# Kelvin activation diameter: the assumption of growth without fluctuations

A condensation particle counter holds sampled air in a supersaturated vapour and counts the particles on which droplets grow. A perfectly wettable, insoluble particle grows into a droplet if its diameter exceeds

$$d_K=\frac{4\gamma v_m}{k_BT\ln S},\tag{1}$$

where $\gamma$ is the surface tension, $v_m$ the molecular volume of the liquid, $T$ the temperature and $S>1$ the saturation ratio. Reading $d_K$ as a sharp threshold, below which nothing grows, assumes that the amount of liquid on the particle does not fluctuate. This page drops that assumption and evaluates the shift of the threshold for a model of a water-based counter sampling cleanroom air.

## Premises that we keep

- The particle is an uncharged, insoluble sphere of diameter $d$. The liquid covers it as a concentric film, and a film of zero thickness has the free energy of the dry particle.
- The liquid is incompressible, and $\gamma$ depends neither on curvature nor on film thickness.
- The vapour is ideal, with pressure $Sp_s$, where $p_s$ is the saturation pressure over the flat liquid. The air is an inert heat bath. $S$ and $T$ stay constant for a residence time $t$.
- Vapour molecules of mass $m$ arrive in free flight and stick with probability $\alpha_c$. The Hertz–Knudsen flux of sticking molecules is then $j=\alpha_cSp_s/\sqrt{2\pi mk_BT}$.
- A droplet that reaches a chosen size beyond $d_K$ goes on growing and is counted.

## Free energy of the film

With $n$ molecules in the film, the outer diameter $D$ follows from $\pi D^3/6=\pi d^3/6+nv_m$. Each condensed molecule lowers the free energy by $k_BT\ln S$, and the added surface raises it. In units of $k_BT$,

$$g(n)=-n\ln S+\frac{\pi\gamma\,(D^2-d^2)}{k_BT}.$$

Since $dD/dn=2v_m/(\pi D^2)$, the slope is

$$g'(n)=\left(\frac{d_K}{D}-1\right)\ln S.\tag{2}$$

Define $x=d/d_K$, $y=D/d_K$ and $B=\pi\gamma d_K^2/(3k_BT)$. By (1), $n\ln S=2B(y^3-x^3)$, so

$$g=B\left[(1-x)^2(1+2x)-(1-y)^2(1+2y)\right].$$

For $d<d_K$, write $\varepsilon=1-x$. The free energy rises from zero at $n=0$ to a maximum at $D=d_K$, of height

$$b=B\varepsilon^2(3-2\varepsilon).\tag{3}$$

## Where the assumption enters

Let $P_n$ be the probability that the film holds $n$ molecules. It gains molecules at the rate $\beta_n=\pi D^2j$. Detailed balance fixes the rate of loss from state $n+1$ as $\beta_ne^{g_{n+1}-g_n}$, so the net current from $n$ to $n+1$ is $\beta_ne^{-g_n}(P_ne^{g_n}-P_{n+1}e^{g_{n+1}})$. For $|g'|\ll1$ we treat $n$ as continuous, and the current becomes

$$J=-\beta e^{-g}\frac{\partial}{\partial n}\left(Pe^{g}\right)=-\beta g'P-\beta\frac{\partial P}{\partial n}.\tag{4}$$

The first term is a drift down the free-energy slope. The second is diffusion in $n$, caused by the random arrival and departure of molecules.

**The sharp threshold follows from deleting the second term.** What remains is

$$\frac{dn}{dt}=-\beta g'=\beta\left(1-\frac{d_K}{D}\right)\ln S.$$

A film starting at $D=d$ then grows if $d>d_K$ and does not grow if $d<d_K$, however long one waits. The barrier (3), however, vanishes quadratically as $d$ approaches $d_K$. With the diffusion term restored, particles somewhat smaller than $d_K$ can cross it within the residence time.

## Rate of crossing the barrier

Feed particles in at $n=0$ at a steady rate $J$, and remove them at a point $n_a$ beyond the maximum, so that $P(n_a)=0$. Integrating (4) gives

$$P(n)=Je^{-g(n)}\int_n^{n_a}\frac{e^{g(n')}}{\beta(n')}\,dn'.$$

The mean crossing time $\tau$ is the population $\int P\,dn$ divided by the throughput $J$. Exchanging the order of integration,

$$\tau=\int_0^{n_a}dn\,\frac{e^{g(n)}}{\beta(n)}\int_0^n e^{-g(n')}\,dn'.\tag{5}$$

We place $n_a$ at $y=1+\varepsilon$ and evaluate (5) for $b\gg1$ by Laplace's method.

The inner integral is dominated by $n'$ near zero. It equals $1/g'(0)$, where (2) gives $g'(0)=\varepsilon\ln S/(1-\varepsilon)$.

The outer integral is dominated by the maximum. There $\beta=\beta_K=\pi d_K^2j$, and differentiating (2) gives $g''=-(\ln S)^2/(6B)$. The Gaussian integral is $e^b\sqrt{12\pi B}/(\beta_K\ln S)$.

The activation rate $k=1/\tau$ is therefore

$$k=\frac{\beta_K(\ln S)^2}{\sqrt{12\pi B}}\,\frac{\varepsilon}{1-\varepsilon}\,e^{-b}.\tag{6}$$

The drift near the maximum sets a relaxation time $t_r=1/(\beta_K|g''|)$. For $t\gg t_r$ we take the rate as constant, so the activated fraction is $\eta=1-e^{-kt}$.

## The first correction

Define the threshold $d_{50}$ by $\eta=1/2$, that is, $kt=\ln2$. Equations (3) and (6) give

$$B\varepsilon^2(3-2\varepsilon)=\ln\frac{A\varepsilon}{1-\varepsilon},\qquad A=\frac{\beta_Kt\,(\ln S)^2}{\ln2\,\sqrt{12\pi B}},\tag{7}$$

with $d_{50}=d_K(1-\varepsilon)$.

For $\varepsilon\ll1$, replace $3-2\varepsilon$ by 3 and $1-\varepsilon$ by 1, and put $w=\sqrt{3B}\,\varepsilon$. Using $\beta_K/B=3jk_BT/\gamma$, equation (7) becomes

$$w^2=\ln(Cw),\qquad C=\frac{A}{\sqrt{3B}}=\frac{jk_BT\,t\,(\ln S)^2}{2\sqrt{\pi}\,\gamma\ln2}.\tag{8}$$

Because $b\approx w^2$ must be large, we take the larger root of (8), and the corresponding root of (7). Since $d_K/\sqrt{3B}=\sqrt{k_BT/(\pi\gamma)}$, the corrected threshold is

$$\boxed{\,d_{50}\approx d_K-w\ell,\qquad \ell=\sqrt{\frac{k_BT}{\pi\gamma}}\,}\tag{9}$$

Fluctuations lower the threshold. The length $\ell$ is the diameter of a sphere whose surface energy equals $k_BT$. The saturation ratio, residence time and sticking probability enter the shift through the logarithm in (8).

## Size in a model water-based counter

We use a water-like model liquid with assumed parameters: $\gamma$ = 0.07 N/m, $v_m$ = 0.03 nm³, $p_s$ = 3500 Pa and $\alpha_c$ = 1. The molecular mass is 18 amu. The operating point is $T$ = 300 K, $S$ = 1.5 and $t$ = 0.01 s. All results below belong to this model.

Equation (1) gives $d_K$ = 5.00 nm. With $B$ = 443 and $C$ = 7450, we find $w$ = 3.17 and $\ell$ = 0.137 nm. **The first correction is $w\ell$ = 0.436 nm, or 8.7 % of $d_K$.** Solving (7) without expanding in $\varepsilon$ gives a shift of 0.452 nm and $d_{50}$ = 4.55 nm.

At this $d_{50}$ the quantities that the derivation takes as large or small are $b$ = 10.2, $g'(0)$ = 0.040 and $t/t_r$ = 9200. Numerical integration of (5) gives a crossing time 1.07 times that from (6). Dividing $A$ by this factor raises $d_{50}$ by 0.0016 nm, less than a hundredth of the shift.

At the top of the barrier the film holds 540 molecules and is 0.23 nm thick. The premise of a thickness-independent $\gamma$ is thus being applied to films thinner than the molecular length $v_m^{1/3}$ = 0.31 nm.

Changing $S$ with the other inputs fixed gives:

| $S$ | $d_K$ (nm) | $w\ell$ (nm) | $d_{50}$ from (9) (nm) | $d_{50}$ from (7) (nm) | $\varepsilon$ from (7) (%) |
|---|---|---|---|---|---|
| 1.2 | 11.12 | 0.39 | 10.73 | 10.73 | 3.6 |
| 1.5 | 5.00 | 0.44 | 4.57 | 4.55 | 9.0 |
| 2.0 | 2.93 | 0.47 | 2.46 | 2.43 | 17.1 |

Down the table, $d_K$ falls by a factor of 3.8 while $w\ell$ rises by a factor of 1.2. The relative correction therefore grows as the counter is set to detect smaller particles.

## Consequences at the operating point

**The threshold has a width.** Replacing $\ln2$ in $A$ by $-\ln(1-\eta)$ gives the diameter at which a fraction $\eta$ is activated. The fraction rises from 1/10 at 4.51 nm to 9/10 at 4.58 nm, although every particle sees the same $S$.

The activated fraction $\eta=1-e^{-kt}$, with $k$ from (6), is plotted against $d$ at $S$ = 1.5 and $T$ = 300 K, for $t$ = 0.01 s and for a tenfold longer time; it is continued as 1 near and above $d_K$, where the barrier disappears. Without fluctuations it would jump from 0 to 1 at $d_K$ = 5.00 nm. Both curves instead rise smoothly and reach practically 1 well below $d_K$, so the width of the threshold is much smaller than its shift.

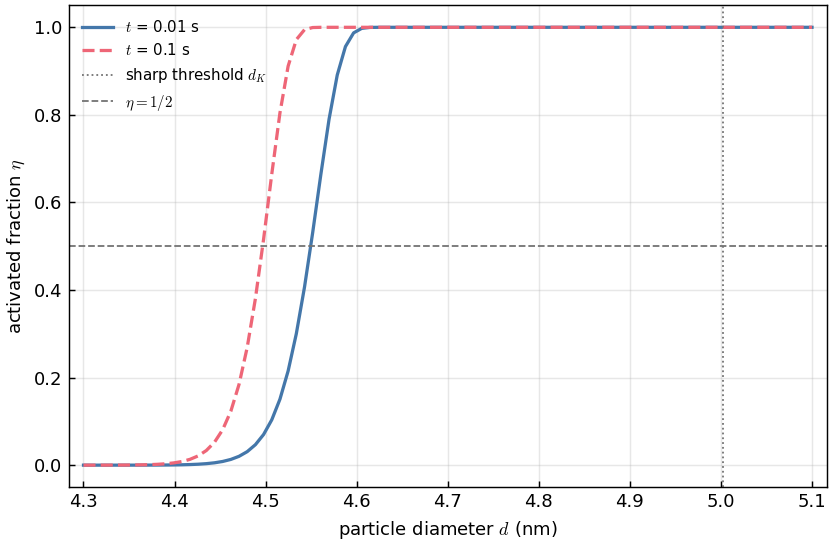

**The threshold depends on the residence time.** A tenfold longer $t$ multiplies $A$ by ten and lowers $d_{50}$ by 0.053 nm.

**Inverting (1) overestimates the saturation ratio.** Inserting $d_{50}$ in place of $d_K$ yields an apparent value $S^{d_K/d_{50}}$ = 1.56, whereas the model's saturation ratio is 1.5.